**Comment 1. On "the cascade cross section is $\sigma_\infty=\frac{4\pi}{3l_0}\left(\frac{C}{kT}\right)^3$"**

Here $C=Ze^2/(4\pi\epsilon\epsilon_0)$, so the well is $-C/r$, and energies $E$ are counted from the band edge far from the donor. The formula treats the well as bottomless: an electron can be lifted back to the band from any depth. The comments below replace this assumption by a finite depth $W$ at which capture is final.

The other premises stay: an isotropic parabolic band of mass $m$, classical motion, non-degenerate electrons, an occupancy $f$ that depends on $E$ alone, and acoustic phonons with $\hbar\omega\ll kT$ and $\hbar\omega$ small against the kinetic energy.

**Comment 2. On "$l_0$ is a length independent of temperature"**

Take a deformation potential $\Xi$, mass density $\rho$, sound velocity $s$ and crystal volume $\mathcal V$. The squared matrix element for spontaneous emission is $\Xi^2\hbar q/(2\rho s\mathcal V)$. With $\hbar\omega=\hbar sq$ neglected in energy conservation, $q$ runs from 0 to $2k$, and the golden rule gives the mean power lost at kinetic energy $\varepsilon=\hbar^2k^2/2m$ and speed $v=\hbar k/m$:

$$P=\frac{\Xi^2m}{4\pi\rho\hbar k}\int_0^{2k}q^3\,dq=\frac{\varepsilon v}{l_0},\qquad l_0=\frac{\pi\hbar^4\rho}{2m^3\Xi^2}.$$

**Comment 3. On "the electron diffuses in energy"**

Let $N$ be the phonon occupation. The net traffic between $E+\hbar\omega$ and $E$ is proportional to

$$(N+1)f(E+\hbar\omega)-Nf(E)\;\to\; f+kT\,\frac{df}{dE}\qquad(\hbar\omega\ll kT).$$

The downward flux per donor is therefore $J=B(E)\,(f+kT\,df/dE)$, where $B$ is $P$ summed over the states of energy $E$. Counting states, $J$ and the electron density $n$ per spin direction, one finds for $E<0$

$$B=\int_0^{C/|E|}4\pi r^2\,\frac{8\pi m}{l_0(2\pi\hbar)^3}\left(\frac Cr-|E|\right)^2dr=\frac{b}{|E|},\qquad b=\frac{4mC^3}{3\pi l_0\hbar^3}.$$

**Comment 4. On "integrating over the well": the assumption enters here**

Put $g=fe^{E/kT}$. Then $J=BkT\,e^{-E/kT}\,dg/dE$, and $J$ is the same at every depth in the steady state. The band fixes $g(0)=f_0=n\,(2\pi\hbar^2/mkT)^{3/2}$. The lower condition is $g=0$ where capture is final. The standard formula puts that point at $E=-\infty$; here it lies at $E=-W$. With $u=|E|/kT$ and $w=W/kT$,

$$f_0=\frac{J\,kT}{b}\int_0^{w}u\,e^{-u}\,du=\frac{J\,kT}{b}\left[1-(1+w)e^{-w}\right].$$

The integrand peaks at $u=1$, so the depth $kT$ contributes most strongly to the resistance against capture, provided $w>1$.

**Comment 5. On "the bottom of the well drops out": the correction**

Define $\sigma$ by $J=n\sigma\bar v$ with $\bar v=\sqrt{8kT/\pi m}$. Then

$$\sigma=\frac{\sigma_\infty}{1-(1+w)e^{-w}}=\sigma_\infty\left[1+(1+w)e^{-w}+\dots\right].$$

The limit $w\to\infty$ restores the standard formula. The first correction is $(1+w)e^{-w}$. It is positive because electrons that pass $-W$ can no longer return. It contains neither $\Xi$ nor $\rho$, since $l_0$ cancels in $\sigma/\sigma_\infty$.

**Comment 6. On "electrons on ionised Sb donors in Ge": the size**

Take $Z=1$ and the compiled dielectric constant $\epsilon=$ 16.2 (Ioffe Institute, 300 K), assumed to hold at the temperatures below. An assumed isotropic mass of 0.2 $m_e$ gives model levels at depths $W_n=mC^2/(2\hbar^2n^2)$, namely $W_1=$ 10.4 meV and $W_2=$ 2.59 meV.

Two choices of $W$ are compared. $W=W_1$ means that capture is final in the ground state. $W=W_2$ means that every electron reaching $n=2$ goes on to the ground state before it can be lifted back.

| $T$ (K) | $W_2/kT$ | first correction, $W=W_2$ (%) | full increase, $W=W_2$ (%) | first correction, $W=W_1$ (%) |
|---|---|---|---|---|
| 4 | 7.52 | 0.462 | 0.464 | 2.68 × 10⁻¹⁰ |
| 7 | 4.30 | 7.21 | 7.77 | 6.23 × 10⁻⁵ |
| 10 | 3.01 | 19.8 | 24.7 | 0.00775 |

In this model the bottomless well is a safe assumption if the ground state is the sink: the correction stays below a thousandth. If $n=2$ is the sink, the correction exceeds a tenth at 10 K.

The ratio $\sigma/\sigma_\infty$ is plotted against temperature for both sinks, with $\epsilon=$ 16.2 and the mass 0.2 $m_e$ held fixed. For $W=W_2$ it rises with $T$, and the first correction alone falls increasingly short of the full result. For $W=W_1$ the curve cannot be told from 1 on this scale.

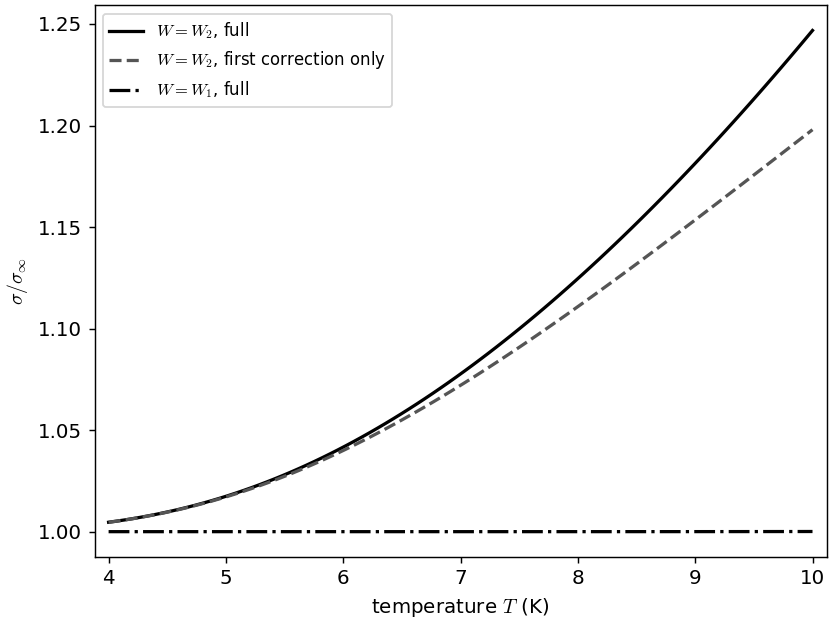

**Comment 7. On "$\sigma\propto T^{-3}$"**

At fixed $W$ the correction also changes the slope:

$$\frac{d\ln\sigma}{d\ln T}=-3+\frac{w^2e^{-w}}{1-(1+w)e^{-w}}.$$

For $W=W_2$ the model exponent is −2.97 at 4 K and −2.44 at 10 K. A sink at finite depth thus weakens the temperature dependence while the phonon coupling remains unchanged.